# Appendix A. Gradient coefficients and the linear response of an electron gas

## A.1 Model and question

Hartree atomic units are used throughout. The system is a spin-unpolarized uniform electron gas on a rigid neutralizing background, with density $n_0=3/(4\pi r_s^3)$ and Fermi wave number $k_F=(3\pi^2n_0)^{1/3}$. The given value $r_s$ = 4.86 defines a jellium model for the valence electrons of potassium, with $k_F$ = 0.395 bohr$^{-1}$; all numerical results belong to this model. A static external potential energy $V\cos qx$ induces a density modulation $\delta n\cos qx$. The response function is $\chi(q)=\delta n/V$ in the limit $V\to0$.

Exchange and correlation are described by a generalized gradient approximation (GGA) of the Perdew–Burke–Ernzerhof (PBE) form,

$$
E_{xc}=\int n\,\big[\varepsilon_xF_x(s)+\varepsilon_c+H(n,t)\big]\,\mathrm d^3r ,\qquad \varepsilon_x=-\frac{3k}{4\pi}. \tag{A1}
$$

Here $k=(3\pi^2n)^{1/3}$ is the local Fermi wave number. The reduced gradients are $s=|\nabla n|/(2kn)$ and $t=|\nabla n|/(2k_sn)$, with $k_s^2=4k/\pi$. The gradient dependence is

$$
F_x=1+\frac{\mu s^2}{1+\mu s^2/\kappa},\qquad
H=\gamma\ln\!\left[1+\frac{\beta}{\gamma}\,t^2\,\frac{1+At^2}{1+At^2+A^2t^4}\right], \tag{A2}
$$

where $\gamma=(1-\ln2)/\pi^2$, $A=(\beta/\gamma)/(e^{-\varepsilon_c/\gamma}-1)$ and $\kappa$ = 0.804. The choice $\mu=\beta=0$ is the local density approximation (LDA). For the correlation energy per electron of the uniform gas we take the Wigner form $\varepsilon_c=-a/(r_s+b)$, evaluated at the local density, with the assumed parameters $a$ = 0.44 and $b$ = 7.8.

The quantity of interest is the relative departure of the GGA response from the LDA response of the same gas at the same wave number,

$$
R=\frac{\chi}{\chi_{\rm LDA}}-1 . \tag{A3}
$$

A positive $R$ means that the GGA gives the larger modulation. The reference case is the PBEsol parameter set, $\mu=10/81$ and $\beta$ = 0.046, at $q=k_F$.

**Question.** What are the sign and size of $R$ in the reference case? How do they change if one alters (a) $\beta$, (b) $\mu$, (c) $\kappa$ or $a$, (d) the wave number, (e) the density, or (f) the perturbation, so that it acts with opposite signs on the two spins?

## A.2 The gradient term of the kernel

For small gradients, (A2) gives $F_x=1+\mu s^2-\mu^2s^4/\kappa+\dots$ and $H=\beta t^2+O(t^4)$. Both $s$ and $t$ are of first order in $\delta n$, so the second-order energy, which fixes the linear response, contains the terms $\mu s^2$ and $\beta t^2$ and none of the higher ones. With $n=k^3/(3\pi^2)$, their energy densities are

$$
n\varepsilon_x\,\mu s^2=-\frac{9\pi}{16k^4}\,\mu\,|\nabla n|^2,\qquad
n\beta t^2=+\frac{9\pi}{16k^4}\,\frac{\pi^2\beta}{3}\,|\nabla n|^2 . \tag{A4}
$$

For positive $\mu$ and $\beta$, the exchange term lowers the energy of a modulated gas and the correlation term raises it. The two have the same dependence on the density and its gradient, and they combine into one term with the coefficient

$$
\mu_{\rm eff}=\mu-\frac{\pi^2\beta}{3}. \tag{A5}
$$

Define the kernel $f_{xc}(q)$ by writing the second-order exchange-correlation energy per volume as $\tfrac14f_{xc}\,\delta n^2$. The spatial average of $|\nabla n|^2$ is $\tfrac12q^2\delta n^2$. This is already of second order, so $k$ in (A4) may be replaced by $k_F$. The gradient terms therefore add to the kernel

$$
\Delta f(q)=-\frac{9\pi}{8}\,\mu_{\rm eff}\,\frac{q^2}{k_F^4}. \tag{A6}
$$

The local part of (A1) contributes the second derivative of its energy density at $n_0$:

$$
f_{\rm LDA}=\frac{\mathrm d^2[n(\varepsilon_x+\varepsilon_c)]}{\mathrm dn^2}=-\frac{\pi}{k_F^2}\,(1+c),\qquad
c=\frac{2\pi a}{3k_F}\,\frac{r_s(2r_s+b)}{(r_s+b)^3}. \tag{A7}
$$

The term 1 comes from exchange and the term $c$ from correlation.

## A.3 The linear-response relation and the PBEsol compromise

By (A6), the GGA and LDA kernels agree at a nonzero wave number if and only if

$$
\mu=\frac{\pi^2\beta}{3}. \tag{A8}
$$

Neither $q$ nor $r_s$ appears in this relation. One choice of constants thus keeps the LDA kernel at every wave number and density.

Two further conditions on the constants come from the second-order gradient expansion for slowly varying densities. We take its coefficients as given: $\mu_{\rm GE}=10/81$ for exchange and, in the high-density limit, $\beta_{\rm GE}$ = 0.066725 for correlation. Together they give $\mu_{\rm eff}$ = −0.0961, which violates (A8). At most two of the three conditions can therefore be met.

- Keeping $\beta_{\rm GE}$ and (A8) gives the PBE value $\mu_{\rm PBE}$ = 0.2195.
- Keeping $\mu_{\rm GE}$ and (A8) gives $\beta_*=10/(27\pi^2)$ = 0.0375.

PBEsol keeps $\mu_{\rm GE}$ and places $\beta$ between $\beta_*$ and $\beta_{\rm GE}$. It meets neither the correlation condition nor (A8), and it leaves $\mu_{\rm eff}$ = −0.028. This is 29% of the mismatch of the two gradient-expansion coefficients. The negative sign means that the correlation term outweighs the exchange term.

## A.4 From the kernel to the response

Let $\eta=q/k_F$. The static response of the noninteracting gas is the Lindhard function $\chi_0=-(k_F/\pi^2)L(\eta)$, with

$$
L(\eta)=\frac12+\frac{4-\eta^2}{8\eta}\ln\left|\frac{2+\eta}{2-\eta}\right| . \tag{A9}
$$

In particular, $L(1)=\tfrac12+\tfrac38\ln3$ and $L(2)=\tfrac12$. To second order, the energy per volume changes by $\tfrac14D\,\delta n^2+\tfrac12V\delta n$. The stiffness $D$ is the sum of the kinetic, Hartree and exchange-correlation parts:

$$
D=\frac1{|\chi_0|}+\frac{4\pi}{q^2}+f_{\rm LDA}+\Delta f
=\frac{\pi}{k_F^2}\left[d-\frac98\,\mu_{\rm eff}\,\eta^2\right],
$$

$$
d=\frac{\pi k_F}{L(\eta)}+\frac4{\eta^2}-1-c . \tag{A10}
$$

For $D>0$ the energy has its minimum at $\delta n=-V/D$, so $\chi=-1/D$. Dividing by the same expression with $\mu_{\rm eff}=0$ gives

$$
R=\frac{\Lambda\mu_{\rm eff}}{1-\Lambda\mu_{\rm eff}},\qquad \Lambda=\frac{9\eta^2}{8d}. \tag{A11}
$$

The premises are a static perturbation of vanishing amplitude and a positive stiffness in both functionals, that is, $d>0$ and $\Lambda\mu_{\rm eff}<1$. Under them $R$ has the sign of $\mu_{\rm eff}$ and increases with the product $\Lambda\mu_{\rm eff}$. The factor $\mu_{\rm eff}$ contains the gradient coefficients, while the sensitivity $\Lambda$ contains the properties of the LDA gas and the wave number.

In the reference case the kinetic term of $d$ is 1.36, the Hartree term is 4 and $c$ = 0.0979. Hence $d$ = 4.26 and $\Lambda$ = 0.264. PBEsol adds $\Delta f$ = 0.632 hartree bohr$^3$ to $f_{\rm LDA}$ = −22.1 hartree bohr$^3$. The gas becomes stiffer, and $R$ = −0.730%.

## A.5 Predictions by reasoning

**(a) The correlation coefficient.** Raising $\beta$ increases the energy cost of a modulation and weakens the response. To first order in $\Lambda\mu_{\rm eff}$, $R$ is proportional to $\mu_{\rm eff}$. Going to $\beta_{\rm GE}$ should therefore multiply the negative reference value by about 3.4. Lowering $\beta$ to $\beta_*$ makes $R$ vanish. At $\beta=0$ the exchange term is unopposed and $R$ is positive.

**(b) The exchange coefficient.** Raising $\mu$ softens the gas. Differentiation of (A11) gives

$$
\frac{\partial R}{\partial\mu}=\frac{\Lambda}{(1-\Lambda\mu_{\rm eff})^2},\qquad
\frac{\partial R}{\partial\beta}=-\frac{\pi^2}{3}\,\frac{\partial R}{\partial\mu}. \tag{A12}
$$

At the PBEsol value of $\beta$, the sign of $R$ changes at $\mu$ = 0.151. The value $\mu_{\rm PBE}$ lies above this, so it gives a response stronger than that of the LDA. The reference slope $\partial R/\partial\mu$ = 0.260 predicts $R\approx$ 1.8%. Raising $\beta$ to $\beta_{\rm GE}$ as well restores (A8) and returns $R$ to zero.

**(c) The other parameters.** The constant $\kappa$ first enters $F_x$ at order $s^4$, so changing it leaves $R$ unaltered. The assumed parameter $a$ drops out of the leading term of $H$ and acts through $c$. Doubling $a$ lowers $d$ by $c$ and raises $\Lambda$ by the fraction $c/(d-c)$, or 2.4%. The negative $R$ should grow in magnitude by about the same fraction.

**(d) The wave number.** Going to $q=2k_F$ multiplies $\Delta f$ by 4. The Hartree term of $d$ falls from 4 to 1, while the kinetic term rises by the smaller amount 1.12. Thus $d$ decreases and $\Lambda$ grows more than fourfold, with $R$ remaining negative.

At long wavelengths the Hartree term dominates $d$, and $\Lambda\to9\eta^4/32$ as $\eta\to0$. Two powers of $\eta$ come from the gradient term and two from the Coulomb stiffness. The Hartree term already makes up 94% of $d$ at $\eta=1$, so halving $q$ should reduce $|R|$ by a factor of about 16.

**(e) The density.** Halve $r_s$ and keep $\eta=1$, so that $q$ follows $k_F$. Then $\Delta f$ falls to a quarter, but so do the Hartree and local exchange parts of $D$. The effect on $R$ comes from the two terms of $d$ that depend on density. The kinetic term doubles. The correlation term $c$ decreases, because $k_F\propto1/r_s$ in (A7) gives

$$
\frac{\mathrm d\ln c}{\mathrm dr_s}=\frac{b\,(5r_s+2b)}{r_s(2r_s+b)(r_s+b)}>0 . \tag{A13}
$$

Both changes raise $d$ and reduce $|R|$. The Hartree and exchange terms together stay at 3, so $d$ does not double and the reduction is by less than a factor of 2.

**(f) A perturbation acting on the spin.** Let up and down spins feel $+V\cos qx$ and $-V\cos qx$. They develop a spin density $m=n_\uparrow-n_\downarrow=\delta m\cos qx$, and the response is $\chi_m=\delta m/V$. The energy of the unperturbed system is even in $m$, so the total density stays uniform to first order and the Hartree term drops out.

Exchange obeys the spin-scaling relation

$$
E_x[n_\uparrow,n_\downarrow]=\tfrac12E_x[n+m]+\tfrac12E_x[n-m],
$$

and so does the noninteracting kinetic energy. Their second-order coefficients are therefore the same for $\delta m$ as for $\delta n$, including the term in $\mu$. In the spin-polarized PBE form, $H$ is built from the gradient of the total density and vanishes with it. The term in $\beta$ is thus absent.

For local correlation we add $\tfrac12\alpha_c(m/n)^2$ to $\varepsilon_c$, with the assumed spin stiffness $\alpha_c$ = 0.02 hartree at the reference density. This contributes $\alpha_c/n_0$ to $D$. Repeating the minimization gives, for $R_m=\chi_m/\chi_{m,\rm LDA}-1$,

$$
R_m=\frac{\Lambda_m\mu}{1-\Lambda_m\mu},\qquad
\Lambda_m=\frac{9\eta^2}{8d_m},\qquad
d_m=\frac{\pi k_F}{L(\eta)}-1+\frac{3\pi\alpha_c}{k_F}, \tag{A14}
$$

provided that $d_m>0$ and $\Lambda_m\mu<1$. The departure from the LDA is now positive. It should also be larger than in the reference case, for two reasons: $\mu$ exceeds $|\mu_{\rm eff}|$, and the loss of the Hartree term makes $d_m$ smaller than $d$.

## A.6 Calculated response

The table evaluates (A6) and (A11). Each row differs from the reference case as stated, and the stiffness is positive in all of them.

| Change | $\mu_{\rm eff}$ | $\Delta f$ (hartree bohr$^3$) | $\Lambda$ | $R$ (%) |
|---|---|---|---|---|
| Reference: PBEsol, $q=k_F$ | −0.0279 | 0.632 | 0.264 | −0.730 |
| (a) $\beta\to\beta_{\rm GE}$ | −0.0961 | 2.18 | 0.264 | −2.47 |
| (a) $\beta\to\beta_*$ | 0 | 0 | 0.264 | 0 |
| (a) $\beta\to0$ | 0.123 | −2.80 | 0.264 | 3.37 |
| (b) $\mu\to\mu_{\rm PBE}$ | 0.0682 | −1.55 | 0.264 | 1.83 |
| (b) $\mu\to\mu_{\rm PBE}$ and $\beta\to\beta_{\rm GE}$ | 0 | 0 | 0.264 | 0 |
| (c) $\kappa$ doubled | −0.0279 | 0.632 | 0.264 | −0.730 |
| (c) $a$ doubled | −0.0279 | 0.632 | 0.270 | −0.747 |
| (d) $q=2k_F$ | −0.0279 | 2.53 | 1.89 | −5.00 |
| (d) $q=k_F/2$ | −0.0279 | 0.158 | 0.0174 | −0.0485 |
| (e) $r_s$ halved, $\eta=1$ | −0.0279 | 0.158 | 0.198 | −0.548 |

The signs are those predicted. Using both gradient-expansion coefficients multiplies the reference value by 3.39. Doubling the wave number multiplies it by 6.85, and halving the wave number divides it by 15.1. Halving $r_s$ multiplies it by 0.751. The last two rows have the same $\Delta f$ but different $R$, because the same addition to the kernel is compared with different stiffnesses.

The wave number is varied continuously in the figure, which shows $R$ from (A11) at $r_s$ = 4.86 for PBEsol and for three cases in which one of its gradient coefficients is changed. Each curve keeps the sign of its $\mu_{\rm eff}$ and vanishes as $\eta^4$ at long wavelengths, where the Hartree term dominates the stiffness. The departure from the LDA is largest just below $q=2k_F$, where it is several times its value at $q=k_F$.

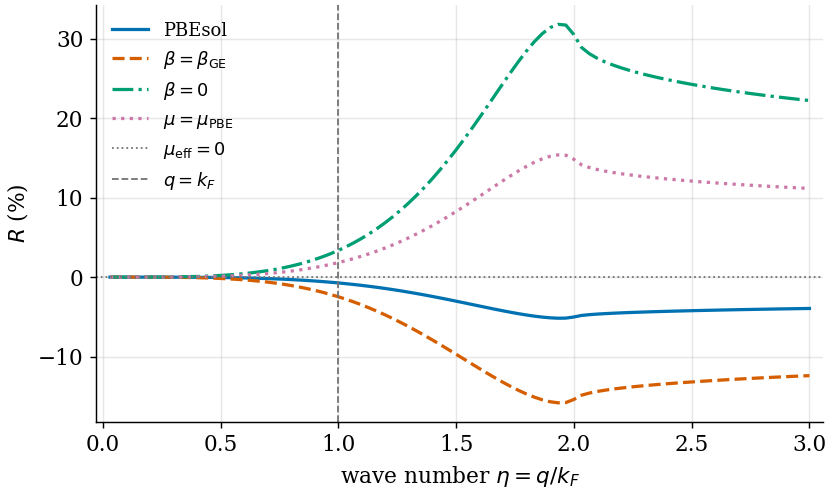

For change (f) at $q=k_F$, equation (A14) gives $d_m$ = 0.838 and $\Lambda_m$ = 1.34, which is 5.09 times the sensitivity of the density response. PBEsol then has $R_m$ = 19.9%, opposite in sign to its $R$ and 27 times as large in magnitude. PBE has $R=0$ but $R_m$ = 41.8%.

Of the two functionals, PBE is therefore closer to the LDA in the density response, and PBEsol is closer in the spin response. Keeping the LDA spin response requires $\mu=0$ by (A14), and keeping the density response as well then requires $\beta=0$ by (A8). Within the form (A1)–(A2), the functional that keeps both is the LDA itself.